# How does the time to clear nickel oxide respond when I change the flux?

## Question

I am modelling a viscous no-clean paste flux that has to strip the oxide from a nickel bump pad. In my picture the acid activator diffuses across a stagnant layer of flux and then reacts at the oxide surface.

How does the clearing time respond if I double the oxide thickness, the activator concentration, the viscosity or the rate constant? What if I use an acid with two acid groups, halve the stagnant layer, or heat by 20 K? And does thinning the paste help, given that it lowers the viscosity and the concentration together? I would like to reason out the sign and size of each effect before calculating it.

## Answer

Diffusion and surface reaction act as two resistances in series. Each of your changes alters the amount of flux needed, the resistances, or both, so the response follows from the share of the total that each resistance holds.

### The clearing time

Take these premises:

- The oxide is flat and uniform, with initial thickness $h_0$ and molar volume $V_{ox}$, and it does not regrow.
- Each formula unit uses $n_a$ activator molecules. For an acid HA with one acid group, $\mathrm{NiO+2HA\to NiA_2+H_2O}$ gives $n_a=2$.
- The activator diffuses with constant coefficient $D$ across a layer of fixed thickness $\delta$. Beyond it, the molar concentration is held at $c_b$.
- The surface consumes activator irreversibly at a rate $kc_s$ per area, where $c_s$ is the concentration at the surface. Thus $k$ is a velocity and counts activator rather than oxide. The products do not hinder the attack.
- The concentration profile is steady. The last section bounds the effect of the start-up.

A steady profile is linear, and the supply $J$ toward the surface equals the consumption there:

$$J=\frac{D(c_b-c_s)}{\delta}=kc_s\quad\Rightarrow\quad J=\frac{c_b}{1/k+\delta/D}.$$

The oxide thins at the constant rate $V_{ox}J/n_a$, so it clears after

$$t_c=L\left(\frac1k+\frac{\delta}{D}\right),\qquad L=\frac{n_ah_0}{V_{ox}c_b}.\tag{1}$$

The length $L$ is the depth of fresh flux that contains the activator needed. Define the diffusion share of the resistance,

$$f=\frac{\delta/D}{1/k+\delta/D}=\frac{k\delta}{D+k\delta}.$$

Then $c_s=(1-f)c_b$, so $f$ is also the fractional depletion at the surface. With primes marking values after a change, and $f$ taken before it, equation (1) gives

$$\frac{t_c'}{t_c}=\frac{L'}{L}\left[(1-f)\frac{k}{k'}+f\,\frac{\delta'}{\delta}\frac{D}{D'}\right].\tag{2}$$

To bring in the viscosity $\eta$, treat the activator as dilute spheres of radius $r$ with no slip in a Newtonian liquid. The Stokes–Einstein relation then gives $D=k_BT/(6\pi\eta r)$, with $k_B$ Boltzmann's constant and $T$ the temperature.

### A starting point

Take $T$ = 450 K. The following values are all assumed, so the results belong to this model flux and model oxide.

| Parameter | Assumed value |
|---|---|
| $h_0$ | 10 nm |
| $V_{ox}$ | 11 cm³/mol |
| $c_b$ | 100 mol/m³ |
| $k$ | 2 µm/s |
| $\delta$ | 2 µm |
| $\eta$ | 0.5 Pa s |
| $r$ | 0.5 nm |

They give $D$ = 1.32 µm²/s and $L$ = 18.2 µm. The reaction resistance is 0.500 s/µm and the diffusion resistance is 1.52 s/µm. Hence $t_c$ = 36.7 s and $f$ = 0.752. For reasoning, use $f\approx3/4$.

### Reasoning out each change

**Double the oxide thickness.** The thinning rate does not depend on the thickness, so the time doubles, whatever $f$ is.

**Double the concentration.** Both diffusion and reaction are linear in concentration. At fixed $k$ and $D$, the supply doubles and the time halves.

**Use two acid groups per molecule.** If both react, $n_a$ falls from 2 to 1. At the same $c_b$, $k$ and $D$, the same supply removes oxide twice as fast, and the time halves.

**Double the viscosity.** At fixed $k$ and $\delta$, halving $D$ doubles the diffusion resistance and leaves the reaction resistance alone. The time rises by the factor $1+f\approx7/4$. It less than doubles because $c_s$ falls, which steepens the gradient and makes up part of the lost supply.

**Halve the stagnant layer.** Half of the diffusion resistance disappears. The time falls by the factor $1-f/2\approx5/8$.

**Double the rate constant.** Half of the reaction resistance disappears, but that resistance was about a quarter of the total. The factor is $(1+f)/2\approx7/8$. Even $k\to\infty$ leaves the time $ft_c$ = 27.6 s, because $c_s$ cannot fall below zero. Comparing the last two factors shows that halving $\delta$ gains more than doubling $k$ when $f>1/2$, and less when $f<1/2$.

The plot below shows the relative clearing time when one of $h_0$, $\eta$, $\delta$ or $k$ is multiplied by a factor $\lambda$, with the other parameters in the table and $T$ held at their starting values. The time is proportional to $h_0$, while $\eta$ and $\delta$ share a shallower curve because they scale only the diffusion resistance. Raising $k$ gains less and less, as its curve levels off toward $f$ = 0.752, where diffusion alone sets the time.

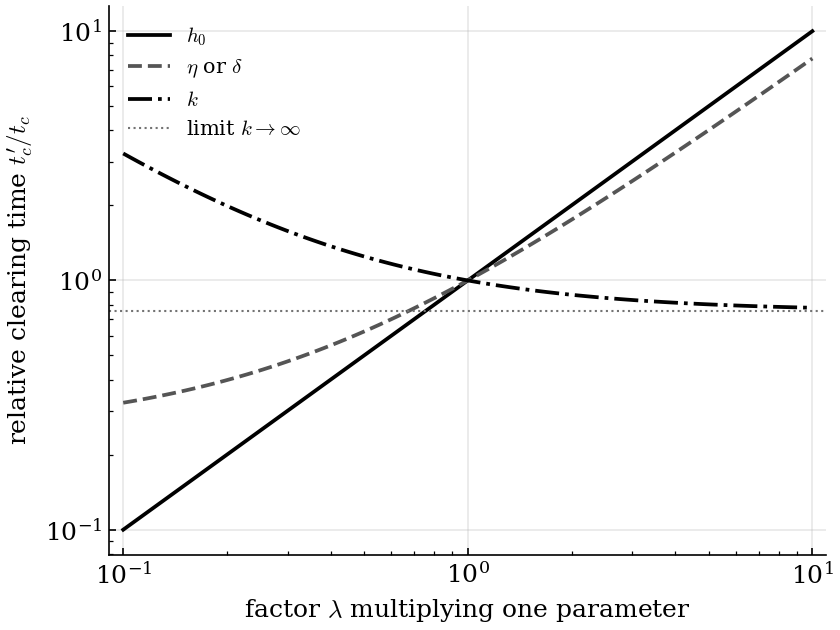

**Heat the pad.** Let $k\propto e^{-E_k/RT}$ and $\eta\propto e^{E_\eta/RT}$, with $R$ the gas constant and assumed energies $E_k$ = 70 kJ/mol and $E_\eta$ = 30 kJ/mol. Hold $L$, $\delta$ and $r$ fixed. Both resistances fall, so the time shortens. Since $1/D\propto e^{E_\eta/RT}/T$, differentiating equation (1) gives the apparent activation energy

$$E_{app}=-RT^2\frac{d\ln t_c}{dT}=(1-f)E_k+f(E_\eta+RT).$$

Here it is 42.7 kJ/mol. Treating it as constant over the step predicts the factor

$$\exp\left[-\frac{E_{app}}{R}\left(\frac1T-\frac1{T'}\right)\right],$$

which is 0.615 for a rise of 20 K.

**Thin the paste.** Suppose solvent divides $c_b$ by $s>1$ and $\eta$ by $m>1$, leaving $k$, $r$ and $\delta$ unchanged. The two effects compete, and equation (2) gives

$$\frac{t_c'}{t_c}=s\left(1-f+\frac fm\right).$$

For an assumed $s=m=2$, the diffusion part of the time is unchanged and the reaction part doubles. Clearing is slower, by the factor $2-f\approx5/4$. Thinning shortens the time if

$$s(1-f)<1\quad\text{and}\quad m>\frac{sf}{1-s(1-f)}.$$

A twofold dilution must therefore cut the viscosity by more than a factor of 2.98. For $s$ above $1/(1-f)$ = 4.03, the reaction part alone exceeds the original time, and no drop in viscosity compensates.

### Calculating each change

The last two columns come from equation (1), evaluated afresh with the changed parameters.

| Change | Reasoned factor | Calculated factor | New time (s) |
|---|---|---|---|
| $h_0$ doubled | 2 | 2 | 73.3 |
| $c_b$ doubled | 1/2 | 0.500 | 18.3 |
| $n_a$ from 2 to 1 | 1/2 | 0.500 | 18.3 |
| $\eta$ doubled | 7/4 | 1.75 | 64.3 |
| $\delta$ halved | 5/8 | 0.624 | 22.9 |
| $k$ doubled | 7/8 | 0.876 | 32.1 |
| $T$ raised by 20 K | 0.615 | 0.624 | 22.9 |
| Thinned, $s=m=2$ | 5/4 | 1.25 | 45.8 |

Heating gains slightly less than the estimate. The reaction speeds up more than the diffusion does, so $f$ rises to 0.821 and $E_{app}$ falls to 40.4 kJ/mol over the step.

### The effect of the start-up

Suppose the layer is initially filled at $c_b$. Let $x$ be the distance from the oxide and $\xi=1-x/\delta$. The excess $u$ over the steady profile starts at $fc_b\xi$ and decays, staying non-negative by the maximum principle for diffusion.

Integrating the diffusion equation over all time shows that $U=\int_0^\infty u\,dt$ obeys

$$D\frac{d^2U}{dx^2}=-fc_b\xi,$$

with $U=0$ at $x=\delta$ and $D\,dU/dx=kU$ at $x=0$. The solution is

$$U=\frac{fc_b\delta^2}{6D}\left[(3-2f)\xi-\xi^3\right].$$

The extra activator consumed per area is thus at most $kU(0)=f^2c_b\delta/3$, while clearing requires $c_bL$. The clearing time therefore lies between $(1-\varepsilon)t_c$ and $t_c$, where

$$\varepsilon=\frac{f^2\delta}{3L}.$$

This is 2.1% at the starting point and at most 4.1% for the changed cases. Each change in the table shifts the time by more than these bounds allow, so the start-up reverses none of the predicted signs.